# How wide must the metal around a neck be?

**Student:** The constriction formula for a filament reads
$$R_\infty=\frac{4\rho l}{3\pi a^2}+\frac{\rho}{2a},$$
with neck radius $a$, resistivity $\rho$ and mean free path $l$. It contains no filament radius. Yet a neck in a Ta-rich filament sits inside a filament of finite radius $b$. Why may I leave $b$ out?

**Lecturer:** Because the formula assumes unlimited metal on both sides of the neck. That is the assumption to examine. Take the neck as a circular hole in a thin insulating partition, and a metal with a spherical Fermi surface and isotropic elastic scattering. The sum interpolates between two limits, so let us see where each one uses the unlimited metal.

**Student:** Start with the ballistic term, $l\gg a$.

**Lecturer:** Let $N$ be the density of states per volume at the Fermi level, both spins included, and $v$ the Fermi speed. A voltage $V$ gives one side an excess density $NeV$ of electrons. Averaged over all directions, the velocity component towards the hole contributes $v/4$, so
$$I=\frac{e^2NvV}{4}\,\pi a^2 .$$
The conductivity is $1/\rho=e^2Nvl/3$. Eliminating $e^2Nv$ gives $V/I=4\rho l/(3\pi a^2)$. The assumption enters where each side supplies an isotropic distribution at one potential, undisturbed by the current that spreads away from the neck.

**Student:** And the diffusive term, $l\ll a$?

**Lecturer:** Now Ohm's law holds everywhere. By mirror symmetry the mouth of the hole is an equipotential. A point current $I$ injected at the flat face of a metal half-space produces the potential $\rho I/(2\pi r)$. Distribute the current over the mouth as
$$j(s)=\frac{I}{2\pi a\sqrt{a^2-s^2}},$$
where $s$ is the distance from the axis. This integrates to $I$.

**Student:** You still have to show that this choice makes the mouth an equipotential.

**Lecturer:** Pick any point in the mouth and draw a chord through it. Let $t$ be the signed distance along the chord, which ends at $t=p$ and $t=-q$. Then $a^2-s^2=(p-t)(t+q)$. The area element is $|t|\,dt\,d\varphi$, and its factor $|t|$ cancels the distance in the potential. Each chord contributes
$$\int_{-q}^{p}\frac{dt}{\sqrt{(p-t)(t+q)}}=\pi ,$$
whatever the point. The chord directions cover an angle $\pi$, so the potential is
$$\frac{\rho}{2\pi}\,\frac{I}{2\pi a}\,\pi\cdot\pi=\frac{\rho I}{4a}.$$
Two sides give $\rho/(2a)$.

**Student:** So the assumption sits in the kernel $\rho I/(2\pi r)$. It lets current spread over a hemisphere of any size, while my filament has a side wall.

**Lecturer:** Yes. Replace each half-space by a long cylinder of radius $b$ with an insulating, specularly reflecting side wall. Keep $a$ and $l$ small compared with $b$, and work to leading order in $a/b$ and $l/b$.

## The wall's contribution

**Student:** If $l$ is comparable to $a$, Ohm's law fails near the neck. How can you use it for the wall?

**Lecturer:** By matching. At distances $r$ from the neck that are large compared with $a$ and $l$ but small compared with $b$, the potential on one side has the form
$$\phi=\frac{\rho I}{2\pi}\left(\frac1r+\psi_0\right).$$
The first part is the field of the neck in unlimited metal. The constant $\psi_0$ comes from the wall. At fixed current, it shifts the potential near the neck on that side. The other side has the opposite shift. Therefore
$$R=R_\infty+\frac{\rho}{\pi}\psi_0 .$$
The wall calculation needs the total current and ohmic metal at distances of order $b$. It does not need a theory of the neck.

**Student:** Then what is $\psi_0$?

**Lecturer:** Use cylindrical coordinates $(r,z)$, now with $r$ measured from the axis and $z$ from the partition. The point-source field can be written as
$$\frac1{\sqrt{r^2+z^2}}=\frac2\pi\int_0^\infty K_0(kr)\cos kz\,dk .$$
The wall adds a regular solution of Laplace's equation, a superposition of $A(k)I_0(kr)\cos kz$. Here $I_n$ and $K_n$ are modified Bessel functions. Zero radial current at $r=b$ requires
$$-K_1(kb)+A(k)I_1(kb)=0,\qquad A(k)=\frac{K_1(kb)}{I_1(kb)} .$$

**Student:** That behaves as $2/(kb)^2$ at small $k$. Your integral diverges.

**Lecturer:** The divergence is a constant potential, and the zero of potential is ours to choose. Subtract it:
$$\psi(r,z)=\frac2\pi\int_0^\infty\left[\frac{K_1(kb)}{I_1(kb)}I_0(kr)\cos kz-\frac{2}{k^2b^2}\right]dk .$$

**Student:** An arbitrary constant would make $\psi_0$ arbitrary too.

**Lecturer:** So we must identify the zero that this subtraction selects. Far from the neck, split off
$$\frac{4}{\pi b^2}\int_0^\infty\frac{\cos kz-1}{k^2}\,dk=-\frac{2z}{b^2}.$$
The remaining integral, including the source term, is an integrable function of $k$ times $\cos kz$. It vanishes as $z\to\infty$ by the Riemann–Lebesgue lemma. Hence
$$\phi\to-\frac{\rho I z}{\pi b^2}.$$
This is the drop along a uniform filament, and its straight line passes through zero at the partition. Our $R$ is thus the resistance added by the neck, beyond that of the same filament without a neck.

**Student:** Now set $r=z=0$.

**Lecturer:** With $x=kb$,
$$\psi_0=-\frac{2S}{\pi b},\qquad S=\int_0^\infty\left[\frac2{x^2}-\frac{K_1(x)}{I_1(x)}\right]dx .$$
Integrate by parts, using $(K_1/I_1)'=-1/(xI_1^2)$. The boundary terms vanish, and
$$S=\int_0^\infty\left[\frac4{x^2}-\frac1{I_1(x)^2}\right]dx=3.477.$$
The two limits do not fix $R_\infty$ between them. There we assume the sum of the two terms as an interpolation, and estimate the corrected neck resistance as
$$\boxed{R\approx\frac{4\rho l}{3\pi a^2}+\frac{\rho}{2a}-\frac{2S}{\pi^2}\frac{\rho}{b}}$$
with $2S/\pi^2=0.7046$.

## Two objections

**Student:** The sign looks wrong. A wall restricts the current, so it should raise the resistance.

**Lecturer:** Compare complete filaments. Let each side have length $L$. The full resistance is
$$R_{\rm tot}=R_\infty-\frac{2S}{\pi^2}\frac{\rho}{b}+\frac{2\rho L}{\pi b^2}.$$
The last term is the body of the filament. Unlimited metal includes spreading resistance out to any distance, but in the cylinder the spreading ends at distances of order $b$. The negative term removes the overlap. The two wall terms together are positive when $L>Sb/\pi$, which is $L>1.11\,b$.

**Student:** I would like a check that does not reuse your integral.

**Lecturer:** Expand the same point-source potential in cylinder modes. Let $x_n$ be the positive zeros of the ordinary Bessel function $J_1$. Orthogonality of the modes at the partition gives
$$\phi=\frac{\rho I}{\pi b^2}\left[-z+b\sum_{n\ge1}\frac{J_0(x_nr/b)}{x_nJ_0(x_n)^2}e^{-x_nz/b}\right].$$
It has the same straight line far away. On the axis at $z=b$, the quantity $2\pi b\phi/(\rho I)$ is −1.9273 from the sum and −1.9273 from the integral over $k$. This checks the sign, the factor and the zero of potential together.

**Student:** My filament also ends at contacts.

**Lecturer:** Put a flat equipotential contact at $z=L$. At the partition, mode $n$ then acquires the factor $\tanh(x_nL/b)$. The slowest mode has $x_1=3.83$, so we can test the chosen length.

## Size in the Ta-rich filament

**Student:** Then use my filament, with a mean free path of 1 nm. I know neither its resistivity nor its geometry.

**Lecturer:** The relative correction needs no resistivity, since $\rho$ cancels. For the geometry we assume a neck radius of 1 nm, a filament radius of 10 nm and a length of 15 nm on each side. The results belong to this model filament, with the interpolated $R_\infty$. Both $a/b$ and $l/b$ equal 0.100, and the contact factor for the slowest mode differs from one by 2.0 × 10⁻⁵.

| Contribution | Value divided by $\rho$, in nm⁻¹ |
|---|---:|
| Ballistic term | 0.424 |
| Diffusive term | 0.500 |
| Wall correction | −0.0705 |
| Corrected neck resistance | 0.854 |

The wall lowers the neck resistance by 7.62 percent of $R_\infty$.

**Student:** And the complete filament?

**Lecturer:** Its body adds 0.0955 nm⁻¹ in the same units. That exceeds the amount removed, so the side wall raises the total resistance here, as you expected.

**Student:** Suppose I subtract the body correctly, then infer the neck radius from the uncorrected formula.

**Lecturer:** Write $g=R/\rho$ for the corrected neck resistance. Solving $g=4l/(3\pi a'^2)+1/(2a')$ for the inferred radius gives
$$a'=\frac{\frac12+\sqrt{\frac14+\frac{16lg}{3\pi}}}{2g}.$$
The result is 1.06 nm instead of 1 nm. Ignoring the wall makes the neck look wider.

**Student:** Does a narrower neck make the problem worse?

**Lecturer:** The subtracted resistance does not contain $a$. It stays fixed as the neck narrows, while $R_\infty$ grows, so its relative weight falls. The two terms of the interpolated $R_\infty$ are equal at $a=8l/(3\pi)$, here 0.849 nm. At that radius the wall correction is 5.98 percent of this $R_\infty$, because each term equals $\rho/(2a)$ and their sum is $\rho/a$.

The plot below shows the size of the wall correction, relative to the interpolated $R_\infty$, against the filament radius $b$ for three neck radii, with the mean free path held at 1 nm. The correction falls as $1/b$, and a narrower neck reaches a given accuracy in a thinner filament. For a neck radius of 1 nm, it drops to 1 percent only at $b=76.2$ nm.

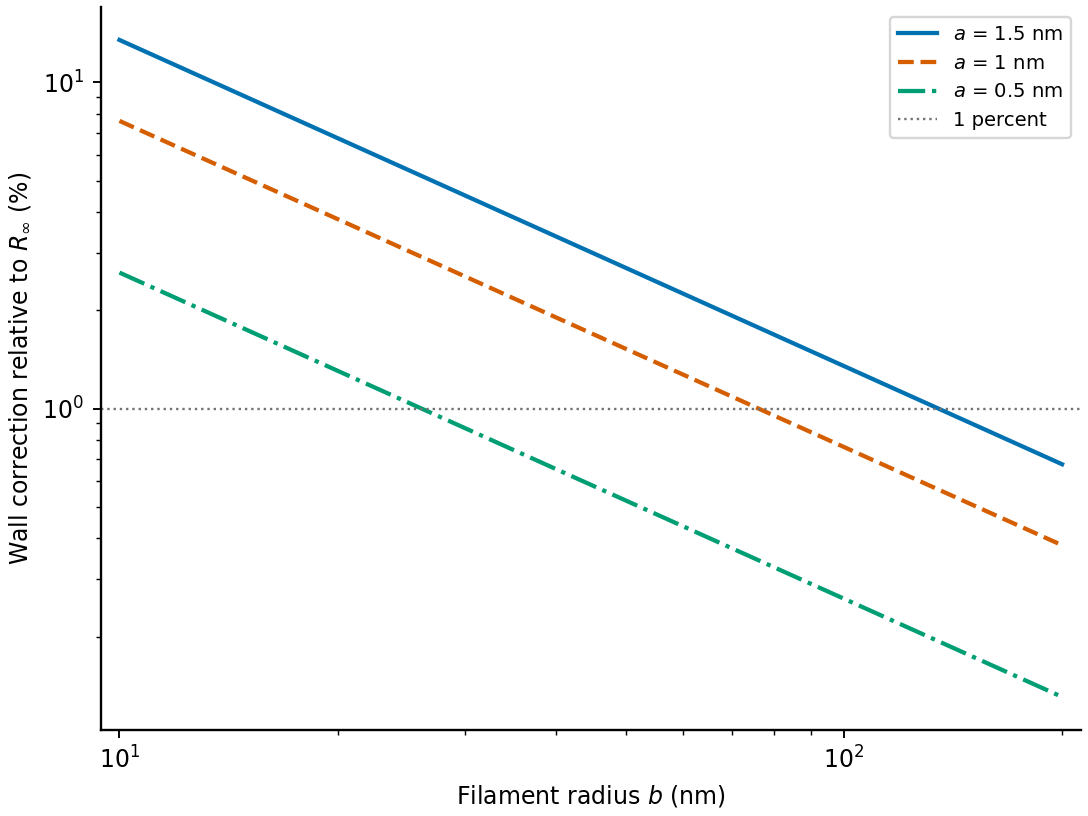

